I want the number Y of product molecules that evaporate after one ion impact, as a function of the released heat Q and the binding energy U. I work it out first for a single hot cell and then for the full temperature field.

Premises

The solid fills z > 0, and r is the distance from the impact point on the surface z = 0. The heat capacity per volume C and the thermal diffusivity D are constants. The solid starts at T = 0, and Q is released at r = 0 at time t = 0. The surface is insulated, and I leave the energy taken by the products out of the heat balance. Thus

∂T/∂t = D∇²T, with ∂T/∂z = 0 at z = 0.  (1)

A product molecule takes the local surface temperature, leaves at the rate ν exp(−U/kT) and does not return. Here k is Boltzmann's constant, and ν and U are constants. With the areal density nₛ of products held fixed, the yield is

Y = nₛν ∫₀^∞ dt ∫₀^∞ 2πr dr exp(−U/kT).  (2)

Two moments of (1) will fix the small model. The first is the conserved energy, C∫T dV = Q. For the second I integrate by parts twice, which gives d/dt ∫r²T dV = D∫T ∇²(r²) dV = 6D∫T dV. The surface terms vanish because both ∂T/∂z and ∂(r²)/∂z are zero at z = 0. The mean of r², weighted by the heat, is therefore

⟨r²⟩ = 6Dt.  (3)

One growing cell

I keep one basis function: a hemisphere of radius R(t), at uniform temperature inside and cold outside. In place of (1) I require that it carry the energy Q and obey (3). A uniform hemisphere has volume 2πR³/3 and ⟨r²⟩ = 3R²/5, so

T = 3Q/(2πCR³), R² = 10Dt.  (4)

I define a length ℓ and a radius R★ by

ℓ³ = kQ/(CU), R★³ = 3ℓ³/(2π).

The Arrhenius exponent is then x = U/kT = (R/R★)³. The cell cools through T = U/k when its radius is R★, at the time t★ = R★²/(10D).

The hot face has area πR², and dt = R dR/(5D). Equation (2) becomes

Y₁ = (πnₛν/(5D)) ∫₀^∞ R³ exp[−(R/R★)³] dR.

With R³ dR = (R★⁴/3) x^(1/3) dx, the remaining integral is ∫₀^∞ x^(1/3) e^(−x) dx = Γ(4/3), where Γ is the gamma function. Hence

Y₁ = (2/3) Γ(4/3) nₛν · πR★² · t★.  (5)

I can read the exponent off this product. The heat fills a volume proportional to Q/U before the temperature falls to U/k. The face of that volume scales as (Q/U)^(2/3), and so does the time needed to fill it. Together they give

Y₁ = K₁ (nₛν/D) [kQ/(CU)]^(4/3),
K₁ = (π/15) Γ(4/3) [3/(2π)]^(4/3).  (6)

To see what the growth contributes, I freeze the volume and the face area A, and let the cell cool as T = Tᵢ exp(−t/τ) with a fixed τ. Equation (2) then gives nₛνAτ E₁(U/kTᵢ), where E₁(x) = ∫ₓ^∞ e^(−y) dy/y. Since Tᵢ ∝ Q, and E₁(x) goes as −ln x for small x, this yield grows logarithmically at large Q. The frozen cell does not give the four-thirds law.

The general statement

I now allow any non-negative profile g that spreads without changing shape:

T = (Q/C) g(ξ)/w³, w = √(Dt), ξ = r/w.

The two moments require 2π∫₀^∞ ξ²g dξ = 1 and 2π∫₀^∞ ξ⁴g dξ = 6. In (2) I put 2πr dr dt = (4π/D) w³ ξ dξ dw. At fixed ξ I change from w to x = U/kT = w³/(ℓ³g), and points with g = 0 contribute nothing. The element of yield factorises:

dY = (4π/3) (nₛν/D) ℓ⁴ · ξ g^(4/3) dξ · x^(1/3) e^(−x) dx.  (7)

Whenever the integral over ξ converges, I obtain

Y = K (nₛν/D) [kQ/(CU)]^(4/3),
K = (4π/3) Γ(4/3) ∫₀^∞ ξ g^(4/3) dξ.  (8)

The cell has g = 3/(2π·10^(3/2)) for ξ < √10 and zero beyond, and (8) returns K₁.

The solution of (1) for the point release is the free-space heat kernel, doubled because all the heat stays in one half-space. It is even in z, so it meets the surface condition. Its profile is

g = 2 (4π)^(−3/2) exp(−ξ²/4).

Using ∫₀^∞ ξ exp(−ξ²/3) dξ = 3/2, I find for the full field

Y = [Γ(4/3)/(8π)] (nₛν/D) [2kQ/(CU)]^(4/3).  (9)

This is the law Y ∝ nₛν (Q/U)^(4/3). It holds for a point release on a cold, insulated half-space, with constant C, D, ν, U and nₛ and with no cooling by the products.

Comparison

The cell and the full field have the same dependence on every parameter. They differ by a pure number:

Y₁/Y = (2π/5) [3/(4π)]^(1/3) = 0.780.  (10)

By (7) they also share the distribution of x at the moment of departure, which is x^(1/3) e^(−x)/Γ(4/3). The mean of U/kT over the departing molecules is Γ(7/3)/Γ(4/3) = 4/3. Integrating the distribution from 0 to 1 shows that a fraction 0.492 of the yield leaves while T exceeds U/k.

For two species a and b with equal nₛν in the same spike, both descriptions give

Y(a)/Y(b) = [U(b)/U(a)]^(4/3).  (11)

This selectivity is independent of Q, C and D.

A layer that is used up

I now drop the premise of fixed density and let nₛ be the initial density of an immobile layer that is not replenished. A molecule at r leaves with probability 1 − exp(−p), where

p(r) = ν ∫₀^∞ exp(−U/kT) dt.

The depleted yield is Y′ = nₛ∫₀^∞ 2πr [1 − exp(−p)] dr, whereas (2) is the same integral with p in place of the bracket.

For both profiles no point is hotter than the centre. There U/kT = (t/t★)^(3/2), with t★ = ℓ² g(0)^(2/3)/D, which agrees with the earlier t★ for the cell. The largest value of p is therefore

p₀ = Γ(5/3) νt★.

The ratio [1 − exp(−p)]/p is the mean of exp(−ps) over 0 ≤ s ≤ 1, so it falls from 1 as p rises. It follows that

[1 − exp(−p₀)]/p₀ ≤ Y′/Y ≤ 1,  (12)

with Y the fixed-density yield of the same profile. A layer that is used up thus obeys the four-thirds law in the limit p₀ → 0, and p₀ itself scales as (Q/U)^(2/3).

Numbers

My model system stands for physisorbed HfCl₄ on HfO₂ under 60 eV Ne⁺. I assume that a fraction η = 1 of the kinetic energy becomes heat, so Q = 60 eV. For the solid I assume C = 2 × 10⁶ J/(m³ K) and D = 5 × 10⁻⁷ m²/s. For the layer I assume U = 0.5 eV, ν = 10¹² s⁻¹ and nₛ = 2 nm⁻². All the results below belong to this model.

These inputs give ℓ = 0.939 nm, R★ = 0.734 nm and U/k = 5800 K.

Quantity | One cell | Full field
Coefficient K | 0.0698 | 0.0895
Time t★ in ps | 0.108 | 0.223
Yield per ion at fixed nₛ | 0.217 | 0.279
Central exposure p₀ | 0.0973 | 0.201
Lower bound on Y′/Y | 0.953 | 0.906

In the full field, depletion lowers the yield by at most 9.4 percent. The binding energy of the departing molecules, YU, is 0.23 percent of Q.

The yield per ion is plotted against Q on logarithmic axes, with C, D, U, ν and nₛ held at the values above. At fixed nₛ the cell and the full field give parallel lines of slope 4/3, in the ratio Y₁/Y = 0.780. For a layer that is used up, the full-field yield Y′ lies between the full-field line and the lower bound from (12), which falls away from that line as p₀ grows with Q.

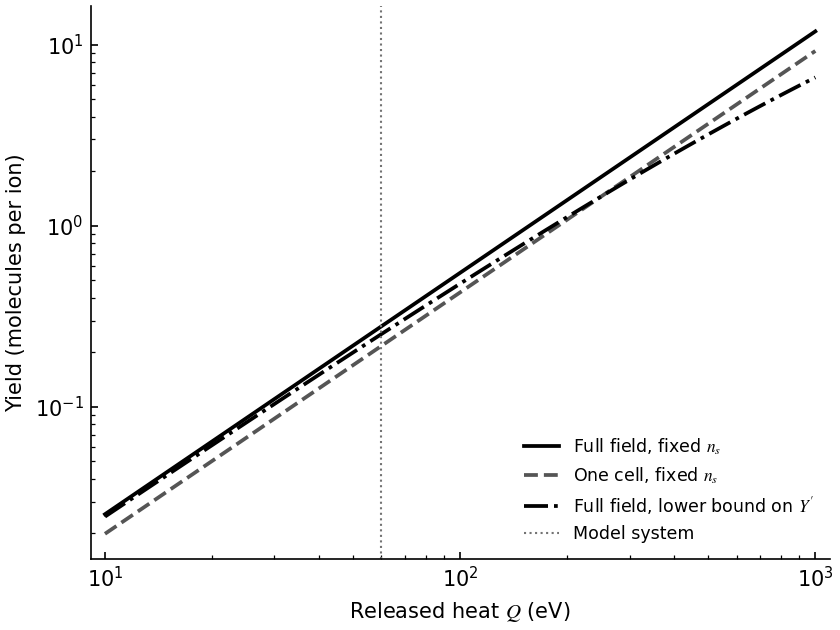

At Q = 30 eV and Q = 120 eV, equation (9) gives 0.111 and 0.702 molecules per ion. Each doubling of Q multiplies the yield by 2^(4/3) = 2.52, in the cell as in the full field. For a second species with an assumed binding energy of 2 eV and the same nₛν, equation (9) gives 0.0439 molecules per ion, so the spike removes the weakly bound product with a selectivity of 6.35.